When a thin-film transistor of amorphous In-Ga-Zn-O is held under light and negative gate bias, trapped positive charge shifts its threshold voltage. In the dark the charge escapes and the shift recovers. Consider a model in which each trapping centre empties independently, with its own fixed rate $k$, and nothing is retrapped. A centre is then still charged after a time $t$ with probability $e^{-kt}$. The rates are spread over several powers of ten, so we ask how the charged centres are distributed over them.

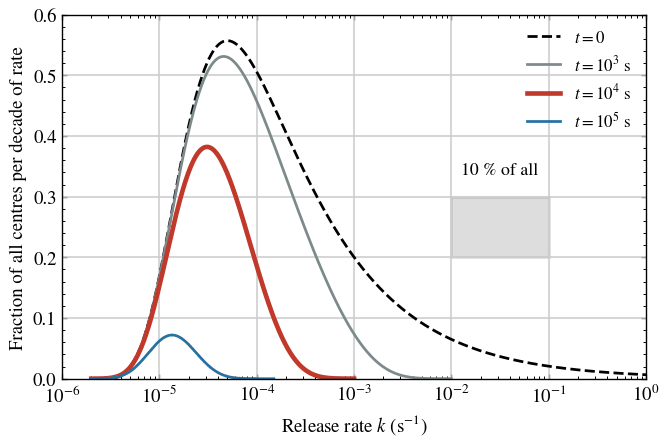

The dashed curve shows all centres at the start, and the solid curves show those still charged later. The height is a fraction *per decade* of rate, so a height multiplied by a width in decades is a fraction of all centres. The shaded rectangle sets the scale: 0.1 high and one decade wide, it stands for 10 % of them. **The area under a solid curve is therefore the fraction of charge that remains**, a quantity with no axis of its own here.

For a single hump, a quick estimate of the area is the peak height times the full width at half that height. This is exact for a triangle and about 6 % too low for a Gaussian. The blue hump is about 0.07 high and, at half height, a little over half a decade wide:

$$0.07\times0.55\approx0.04 .$$

If the threshold shift began at 3.0 V and is proportional to the trapped charge, about 0.12 V is left after $10^5$ s. Now do the same for the red curve, and keep your result.

What would a single rate have given? Take the rate at which the dashed curve peaks, $k=5\times10^{-5}\ \mathrm{s^{-1}}$. The remaining fraction would be $e^{-0.5}=0.61$ after $10^4$ s and $e^{-5}=0.007$ after $10^5$ s. Your red area is well below the first number, yet the blue area is about six times the second. The spread of rates makes the recovery run ahead of the single-rate decay early on and fall behind it later.

Both effects can be seen in the curves. To the right of $10^{-3}\ \mathrm{s^{-1}}$ the dashed curve has a long tail, where the red curve has practically nothing: these fast centres have already given up their charge. The blue hump lies to the left of the dashed peak: the charge that is left sits mostly in slow centres, and so it leaves slowly.

The rate distribution was chosen to make the total remaining charge follow $e^{-\sqrt{t/\tau}}$, with an illustrative time constant $\tau=10^4$ s. For the blue curve this gives $e^{-\sqrt{10}}=0.042$, close to the estimate from height and width. Use the same formula to check your red area.